Minimum loss of a one-port reflective phase shifter

A switch with two impedance states ends a one-port, and a lossless network between the switch and the external port turns the change of impedance into a change of reflection phase. The switch resistances absorb part of the incident power. The smallest loss for a prescribed phase step follows from one number of the switch, its quality factor Q, and from the phase step φ.

1. Premises and conventions

All quantities are taken at one angular frequency ω, with time dependence exp(+jωt). The switch is a linear one-port in each state, with impedances

Z₁ = R₁ + jX₁ and Z₂ = R₂ + jX₂, where R₁ > 0, R₂ > 0 and Z₁ ≠ Z₂.

Its quality factor is defined as

Q = |Z₁ − Z₂| / √(R₁R₂).   (1)

The embedding network is a linear two-port that is lossless and stays the same in both states. Port 1 is the external port and port 2 carries the switch. Both ports use the real reference resistance R₀ > 0. Every two-port with a unitary scattering matrix at ω is admitted as an embedding.

The reflection coefficient of the bare switch in state i is

Γᵢ = (Zᵢ − R₀)/(Zᵢ + R₀).   (2)

The reflection coefficient at the external port is ρᵢ, with magnitude pᵢ = |ρᵢ| > 0. The phase step φ is the angle between ρ₁ and ρ₂, counted so that 0 < φ ≤ π. The loss in state i is Lᵢ = −20 log₁₀ pᵢ in decibels. A bar denotes complex conjugation.

2. What a lossless embedding does to a reflection coefficient

Let aₖ and bₖ be the incoming and outgoing wave amplitudes at port k of the embedding, normalised so that |aₖ|² and |bₖ|² are powers. Then

b₁ = S₁₁a₁ + S₁₂a₂,
b₂ = S₂₁a₁ + S₂₂a₂.

The switch returns a₂ = Γb₂. The second equation gives b₂ = S₂₁a₁/(1 − S₂₂Γ), and the first then gives

ρ = b₁/a₁ = S₁₁ + S₁₂S₂₁Γ/(1 − S₂₂Γ) = (S₁₁ − ΔΓ)/(1 − S₂₂Γ),   (3)

with Δ = S₁₁S₂₂ − S₁₂S₂₁. The denominator does not vanish, because R > 0 makes |Γ| < 1 and unitarity makes |S₂₂| ≤ 1.

Losslessness means that the outgoing power equals the incoming power for all a₁ and a₂, so S is unitary: its inverse is its conjugate transpose, and |Δ| = 1. The upper left element of the inverse is S₂₂/Δ, and that of the conjugate transpose is S̄₁₁. Hence S̄₁₁ = S₂₂/Δ. Conjugation, with Δ̄ = 1/Δ, gives S₁₁ = ΔS̄₂₂. With b = S̄₂₂ and u = −Δ, equation (3) becomes

ρ = u(Γ − b)/(1 − b̄Γ), with |u| = 1.   (4)

If |b| were 1, the unit norm of the second row and of the second column of S would force S₂₁ = S₁₂ = 0. Then ρ would equal S₁₁ in both states, which contradicts φ > 0. Hence |b| < 1.

Conversely, every b with |b| < 1 and every u with |u| = 1 belong to an admitted embedding. Choose a square root of u and set

S₁₁ = −ub, S₂₂ = b̄, S₁₂ = S₂₁ = √u √(1 − |b|²).   (5)

Each column has norm |b|² + 1 − |b|² = 1. The inner product of the two columns is √(1 − |b|²) b̄(−ū√u + 1/√u), which is zero because ū = 1/u. The matrix is therefore unitary. Its determinant is −u|b|² − u(1 − |b|²) = −u, as (4) requires. Since it is also symmetric, reciprocal embeddings suffice to produce every map of the form (4).

3. The quantity that the embedding cannot change

Apply (4) to both states and subtract. The numerator of the difference, apart from u, is

(Γ₁ − b)(1 − b̄Γ₂) − (Γ₂ − b)(1 − b̄Γ₁) = (1 − |b|²)(Γ₁ − Γ₂),

since the terms b and b̄Γ₁Γ₂ cancel. Therefore

|ρ₁ − ρ₂| = (1 − |b|²)|Γ₁ − Γ₂| / (|1 − b̄Γ₁| |1 − b̄Γ₂|).   (6)

For the absorbed fraction of power, use

|1 − b̄Γ|² − |Γ − b|² = 1 + |b|²|Γ|² − |Γ|² − |b|² = (1 − |b|²)(1 − |Γ|²),

where the mixed terms have cancelled. Division by |1 − b̄Γ|² gives

1 − |ρ|² = (1 − |b|²)(1 − |Γ|²)/|1 − b̄Γ|².   (7)

Square (6) and divide by the product of (7) for the two states. All factors that contain b cancel:

|ρ₁ − ρ₂|² / [(1 − p₁²)(1 − p₂²)] = |Γ₁ − Γ₂|² / [(1 − |Γ₁|²)(1 − |Γ₂|²)].   (8)

The right side is now expressed through the impedances. From (2),

Γ₁ − Γ₂ = 2R₀(Z₁ − Z₂)/[(Z₁ + R₀)(Z₂ + R₀)],

1 − |Γᵢ|² = (|Zᵢ + R₀|² − |Zᵢ − R₀|²)/|Zᵢ + R₀|² = 4R₀Rᵢ/|Zᵢ + R₀|².

In the quotient the denominators and R₀ cancel, and what remains is |Z₁ − Z₂|²/(4R₁R₂) = Q²/4. Hence every lossless embedding obeys

|ρ₁ − ρ₂|² = (Q²/4)(1 − p₁²)(1 − p₂²).   (9)

4. The lower bound on the loss

Equation (9) leaves the two magnitudes free to differ, so the minimum has to be sought over unequal magnitudes as well. The law of cosines gives

|ρ₁ − ρ₂|² = p₁² + p₂² − 2p₁p₂ cos φ.

Write pᵢ = exp(−αᵢ). Equation (7) with |b| < 1 and |Γᵢ| < 1 gives pᵢ < 1, so αᵢ > 0. Division of (9) by p₁p₂, with (1 − pᵢ²)/pᵢ = 2 sinh αᵢ, yields

2 cosh(α₁ − α₂) − 2 cos φ = Q² sinh α₁ sinh α₂.   (10)

Introduce the mean A = (α₁ + α₂)/2 and the half difference D = (α₁ − α₂)/2. Then

sinh α₁ sinh α₂ = (cosh 2A − cosh 2D)/2 = sinh²A − sinh²D,

2 cosh 2D − 2 cos φ = 4 sinh²D + 4 sin²(φ/2).

Insertion into (10) and solution for sinh²A give

sinh²A = (1 + 4/Q²) sinh²D + (4/Q²) sin²(φ/2).   (11)

At fixed Q and φ the right side is smallest at D = 0, and it is larger for every other D. Since sinh A increases with A, the mean A has its minimum at equal magnitudes, p₁ = p₂ = p. There

sinh A = (1 − p²)/(2p) = 2 sin(φ/2)/Q.   (12)

With s = 2 sin(φ/2)/Q this is the quadratic equation p² + 2sp − 1 = 0. Its positive root is

p = √(1 + s²) − s = exp(−arsinh s).   (13)

The mean of the two decibel losses is (L₁ + L₂)/2 = (20/ln 10)A. The bound is therefore

(L₁ + L₂)/2 ≥ Lmin = (20/ln 10) arsinh[2 sin(φ/2)/Q].   (14)

The larger of L₁ and L₂ is at least their mean, so Lmin also bounds the loss of the worse state from below. Equality in either statement requires D = 0.

5. The bound is reached

It remains to show that some embedding gives the magnitude (13) in both states together with the step φ. Take as targets

ρ₁ = p exp(jφ/2) and ρ₂ = p exp(−jφ/2).

Their distance is 2p sin(φ/2), so by (12) they satisfy (9). Define

w = (Γ₁ − Γ₂)/(1 − Γ̄₂Γ₁) and v = (ρ₁ − ρ₂)/(1 − ρ̄₂ρ₁).

The definition of w has the form (4), with b = Γ₂, u = 1 and Γ = Γ₁. Equation (7) then gives

1 − |w|² = (1 − |Γ₁|²)(1 − |Γ₂|²)/|1 − Γ̄₂Γ₁|²,

and so |w|²/(1 − |w|²) equals the right side of (8), which is Q²/4. The same steps for the targets give |v|²/(1 − |v|²) = Q²/4. Both moduli are therefore

|w| = |v| = Q/√(Q² + 4).

Three maps of the form (4), applied in sequence, now carry the switch states to the targets.

First, b = Γ₂ and u = 1 send Γ₂ to 0 and Γ₁ to w.

Second, b = 0 and u = v/w, which has modulus 1, keep 0 fixed and send w to v.

Third, b = −ρ₂ and u = 1 send τ to (τ + ρ₂)/(1 + ρ̄₂τ). This is the inverse of the map that defines v from ρ₁, so 0 goes to ρ₂ and v goes to ρ₁.

Each map belongs to a lossless reciprocal two-port by (5), and their cascade is again lossless and reciprocal. The bound (14) is thus a minimum.

The cascade can be replaced by one network of the form (5). Its parameter b is the switch reflection that would give ρ = 0. Tracing ρ = 0 backwards through the three maps gives first −ρ₂, then y = −ρ₂w/v, and finally

b = (y + Γ₂)/(1 + Γ̄₂y).   (15)

The factor u follows from (4) in state 1:

u = ρ₁(1 − b̄Γ₁)/(Γ₁ − b).   (16)

When port 1 is terminated in R₀, the network presents the reflection coefficient S₂₂ = b̄ to the switch. The corresponding impedance is

Zout = R₀(1 + b̄)/(1 − b̄).   (17)

6. Large quality factor

For s ≥ 0 the inverse hyperbolic sine is the integral of (1 + t²)^(−1/2) from t = 0 to t = s. The integrand lies between 1 − t²/2 and 1. Integration gives

s − s³/6 ≤ arsinh s ≤ s.   (18)

For large Q, s is small, and (14) becomes

Lmin ≈ (40/ln 10) sin(φ/2)/Q = 17.37 sin(φ/2)/Q dB.   (19)

By (18) this expression is never below Lmin, and it exceeds Lmin by at most the fraction s²/6 of its own value. In this limit, doubling Q halves the minimum loss in decibels.

At small Q the large-Q expression lies visibly above the minimum loss, and the two curves merge as Q grows. The figure shows Lmin from (14) against Q for phase steps of 45°, 90° and 180°, together with expression (19) for 180°.

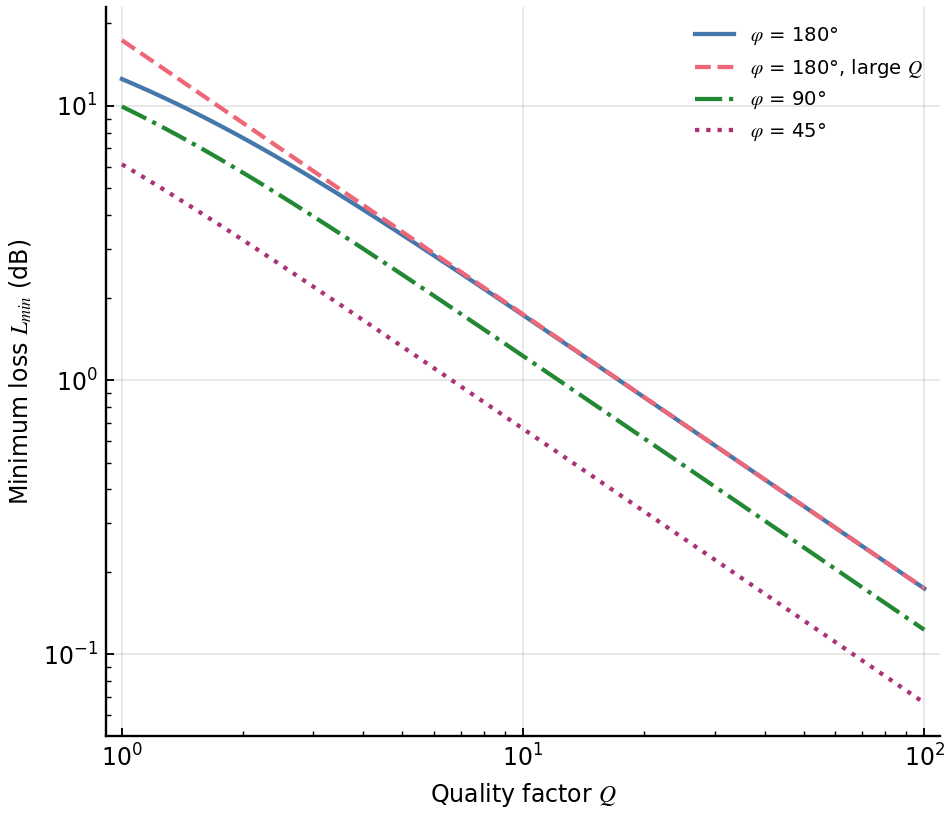

Equation (14) can also be solved for the quality factor that a permitted loss L in decibels demands:

Q ≥ 2 sin(φ/2)/sinh(L ln 10/20).   (20)

7. Numerical illustration: a 45° bit at 18 GHz

Consider a model of a GaAs pHEMT switch in a 45° reflective bit at 18 GHz, with R₀ = 50 Ω. In the on state the transistor is represented by an assumed resistance Ron = 5 Ω. In the off state it is represented by an assumed resistance Roff = 6 Ω in series with an assumed capacitance Coff = 0.06 pF. The results below belong to this model.

The off-state capacitance has a reactance of magnitude

1/(ωCoff) = 147 Ω.

With Z₁ = Ron and Z₂ = Roff − j/(ωCoff), definition (1) gives

Q = √[(Ron − Roff)² + 1/(ωCoff)²]/√(Ron Roff) = 26.9.

The loss parameter is s = 2 sin(φ/2)/Q = 0.0284. Equations (13) and (14) give

p = 0.9720 and Lmin = 0.24705 dB.

The large-Q expression (19) gives 0.24708 dB. At the minimum, the switch absorbs the fraction 1 − p² of the incident power, which is 5.53 percent in each state.

Equations (15) and (17) specify an embedding that reaches this loss. With port 1 terminated in R₀, it presents to the switch an impedance with a resistance of 14.7 Ω and a reactance of 70.2 Ω. Inserting b and u into (4) for the off state returns the magnitude p and the phase −φ/2, as required.

The same switch connected directly to the reference resistance has losses of 1.74 dB in the on state and 0.215 dB in the off state, with a phase step of 143°. Their mean is 0.979 dB. For that phase step, (14) gives a minimum of 0.611 dB. The excess comes from the unequal magnitudes, through the term with sinh²D in (11).

For the prescribed step of 45°, no lossless embedding of this model switch can bring the mean loss of the two states below 0.247 dB.